# Elastic energy of a Jahn–Teller Mn³⁺ ion in MgO: a spherical inclusion

## Problem

A Mn³⁺ ion on a Mg site of MgO is modelled as a high-spin $3d^4$ ion with the configuration $t_{2g}^3e_g^1$. Its orbital doublet couples to tetragonal distortions, and the model takes an elongation along $[001]$. The ion and its surroundings are represented by a sphere $\Omega$ of radius $R$ and volume $V$ in an infinite elastic medium. If cut free, the sphere would take the uniform eigenstrain $e^*=\mathrm{diag}(e^*_1,e^*_1,e^*_3)$, with axes along the cube edges.

| Quantity | Value | Origin |
|---|---|---|
| $C_{11}$ | 306 GPa | compiled value, Råsander 2015 |
| $C_{12}$ | 95 GPa | compiled value, Råsander 2015 |
| $C_{44}$ | 157 GPa | compiled value, Råsander 2015 |
| $R$ | 0.2 nm | assumed |
| $e^*_1$ | −0.05 | assumed |
| $e^*_3$ | 0.04 | assumed |

Use linear elasticity with the same isotropic stiffness inside and outside the sphere. Obtain this stiffness by averaging the cubic stiffness tensor over all rotations.

1. Derive the strain in the embedded sphere and the components of the Eshelby tensor $S$.
2. Derive the elastic energy $E$.
3. Calculate the strain, the stress and the energy for the given data.

**Conventions.** Repeated indices are summed, tensile stress is positive, and $e_{12}$ is the tensor shear strain, half the engineering shear. The strain $e$ is measured from the unstrained host. $E$ is the elastic energy alone; electronic and electrostatic energies of the defect are not part of it.

## Solution

### 1. Strain in the sphere

Let $\mu$ be the shear modulus, $K$ the bulk modulus and $\nu$ Poisson's ratio. The stress is $\sigma=C(e-e^*)$ inside and $\sigma=Ce$ outside. With $\sigma^*=Ce^*$ in $\Omega$ and zero elsewhere, equilibrium $\partial_j\sigma_{ij}=0$ is that of a homogeneous medium under the body force $f_i=-\partial_j\sigma^*_{ij}$.

The displacement due to a unit point force is Kelvin's solution

$$G_{ij}=\frac{1}{4\pi\mu}\left[\frac{\delta_{ij}}{r}-\frac{\partial_i\partial_j r}{4(1-\nu)}\right].$$

It satisfies $\mu\nabla^2G_{ij}+\frac{\mu}{1-2\nu}\partial_i\partial_kG_{kj}=-\delta_{ij}\delta(\mathbf r)$. This follows from $\nabla^2r=2/r$ and $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$: the two terms in $\partial_i\partial_j(1/r)$ have coefficients $\mp1/[8\pi(1-\nu)]$ and cancel.

Integrating $G_{ij}f_j$ by parts gives

$$u_i=-\frac{1}{4\pi\mu}\left[\sigma^*_{ik}\partial_k\phi-\frac{\sigma^*_{jk}\,\partial_i\partial_j\partial_k\psi}{4(1-\nu)}\right],$$

$$\phi=\int_\Omega\frac{dV'}{|\mathbf x-\mathbf x'|},\qquad \psi=\int_\Omega|\mathbf x-\mathbf x'|\,dV'.$$

Inside the sphere $\nabla^2\phi=-4\pi$ and $\nabla^2\psi=2\phi$. The values at the centre are $\phi(0)=2\pi R^2$ and $\psi(0)=\pi R^4$. The regular, spherically symmetric solutions are therefore

$$\phi=2\pi\left(R^2-\frac{r^2}{3}\right),\qquad \psi=\pi\left(R^4+\frac{2R^2r^2}{3}-\frac{r^4}{15}\right).$$

Their derivatives are

$$\partial_k\phi=-\frac{4\pi}{3}x_k,\qquad \partial_i\partial_j\partial_k\psi=-\frac{8\pi}{15}(\delta_{ij}x_k+\delta_{ik}x_j+\delta_{jk}x_i).$$

Hence $u$ is linear in $\mathbf x$, and the strain is uniform:

$$e_{ij}=\frac{(8-10\nu)\,\sigma^*_{ij}-\sigma^*_{kk}\,\delta_{ij}}{30\mu(1-\nu)}.$$

Split $e^*$ into its trace and its deviator $e^{*\prime}$. Then $\sigma^{*\prime}=2\mu e^{*\prime}$ and $\sigma^*_{kk}=3Ke^*_{kk}$, where $3K=2\mu(1+\nu)/(1-2\nu)$. It follows that

$$e_{kk}=\alpha e^*_{kk},\quad \alpha=\frac{1+\nu}{3(1-\nu)};\qquad e'=\beta e^{*\prime},\quad \beta=\frac{2(4-5\nu)}{15(1-\nu)}.$$

Written as $e_{ij}=S_{ijkl}e^*_{kl}$, this gives $S_{1111}=(\alpha+2\beta)/3$, $S_{1122}=(\alpha-\beta)/3$ and $S_{1212}=\beta/2$:

$$S_{1111}=\frac{7-5\nu}{15(1-\nu)},\quad S_{1122}=\frac{5\nu-1}{15(1-\nu)},\quad S_{1212}=\frac{4-5\nu}{15(1-\nu)}.$$

The other non-zero components follow by permuting the axes and from the symmetry within each index pair, so that $e_{12}=2S_{1212}e^*_{12}$.

### 2. Elastic energy

The elastic part of the strain is $e-e^*$ inside and $e$ outside. Thus

$$E=\frac12\int_{\text{all}}\sigma_{ij}e_{ij}\,dV-\frac12\int_\Omega\sigma_{ij}e^*_{ij}\,dV.$$

In the first integral $\sigma_{ij}e_{ij}=\partial_j(\sigma_{ij}u_i)$. Displacement and traction are continuous at the sphere, so the contributions of its two sides cancel. At large $r$, $u\propto r^{-2}$ and $\sigma\propto r^{-3}$, so the integral over the distant surface vanishes as $r^{-3}$. What remains is

$$E=-\frac V2\,\sigma^{\text{in}}_{ij}e^*_{ij},\qquad \sigma^{\text{in}}=C(S-I)e^*,$$

where $I$ is the identity on symmetric tensors.

For the tetragonal eigenstrain set $e_0=(2e^*_1+e^*_3)/3$ and $t=e^*_3-e_0$. Then $e^*_{kk}=3e_0$, $e^{*\prime}=t\,\mathrm{diag}(-\tfrac12,-\tfrac12,1)$ and $e^{*\prime}_{ij}e^{*\prime}_{ij}=\tfrac32t^2$, so

$$E=V\left[\frac92K(1-\alpha)e_0^2+\frac32\mu(1-\beta)t^2\right].$$

### 3. Numerical values

**Isotropic moduli.** The tabulated constants have $C_{11}-C_{12}<2C_{44}$, so the cubic tensor is not isotropic. Rotational averaging preserves the contractions $\tfrac13C_{iijj}=C_{11}+2C_{12}$ and $C_{ijij}=3C_{11}+6C_{44}$. For an isotropic tensor these equal $3K$ and $3K+10\mu$. Therefore

$$K=\frac{C_{11}+2C_{12}}3,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu=\frac{3K-2\mu}{2(3K+\mu)}.$$

The results are $K$ = 165.3 GPa, $\mu$ = 136.4 GPa and $\nu$ = 0.1765.

**Eshelby tensor.** $S_{1111}$ = 0.4952, $S_{1122}$ = −0.00952 and $S_{1212}$ = 0.2524. The two factors are $\alpha$ = 0.4762 and $\beta$ = 0.5048.

**Strain in the sphere.**

$$e_{11}=e_{22}=(S_{1111}+S_{1122})e^*_1+S_{1122}e^*_3,\qquad e_{33}=2S_{1122}e^*_1+S_{1111}e^*_3.$$

This gives $e_{11}=e_{22}$ = −0.0247 and $e_{33}$ = 0.0208.

**Stress in the sphere.** With $\lambda=K-\tfrac23\mu$,

$$\sigma^{\text{in}}_{ij}=\lambda(e_{kk}-e^*_{kk})\delta_{ij}+2\mu(e_{ij}-e^*_{ij}).$$

The components are $\sigma^{\text{in}}_{11}=\sigma^{\text{in}}_{22}$ = 9.25 GPa and $\sigma^{\text{in}}_{33}$ = −2.91 GPa. The host pulls the sphere outward in the plane and compresses it along $[001]$.

**Energy.** The volume is $V=\tfrac43\pi R^3$ = 0.0335 nm³. The eigenstrain has $e_0$ = −0.020 and $t$ = 0.060. The two parts of the energy are

- volume change: $\tfrac92VK(1-\alpha)e_0^2$ = 0.0326 eV;
- tetragonal distortion: $\tfrac32V\mu(1-\beta)t^2$ = 0.0763 eV.

Their sum equals $-\tfrac12V(2\sigma^{\text{in}}_{11}e^*_1+\sigma^{\text{in}}_{33}e^*_3)$:

**$E$ = 0.109 eV.**

The tetragonal distortion contributes the larger part. An elongation along $[100]$ or $[010]$ has the same $e_0$ and $t$, hence the same $E$. Since $R$ and $e^*$ are assumed, these strains, stresses and energies are results of the model.

The division of $E$ into volume change and tetragonal distortion in section 3 is plotted here against $e^*_3$, with $e^*_1$ = −0.05, $R$ = 0.2 nm and the elastic moduli held fixed. As $e^*_3$ increases, the volume part falls to zero and the tetragonal part rises; they cross below the assumed $e^*_3$ = 0.04. Their sum has a shallow minimum near the crossing and then rises steadily.

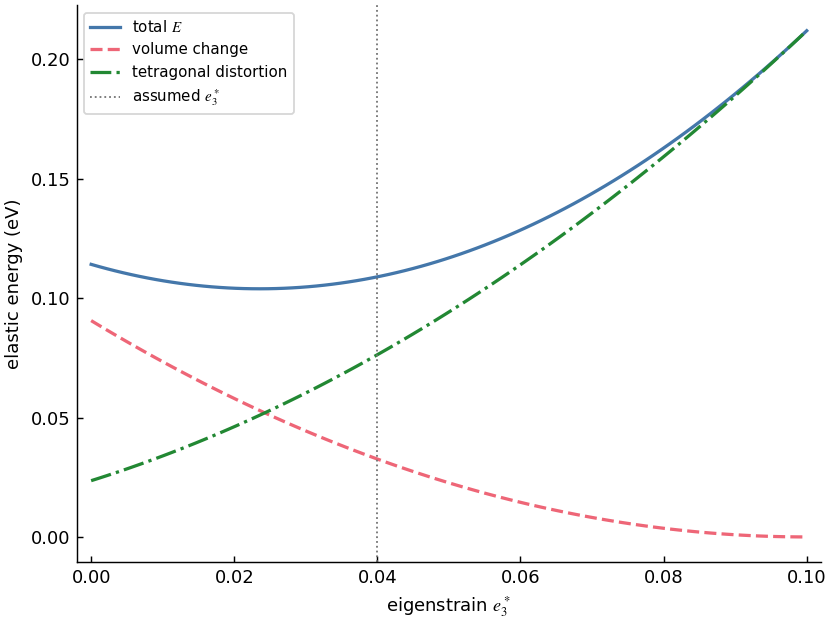

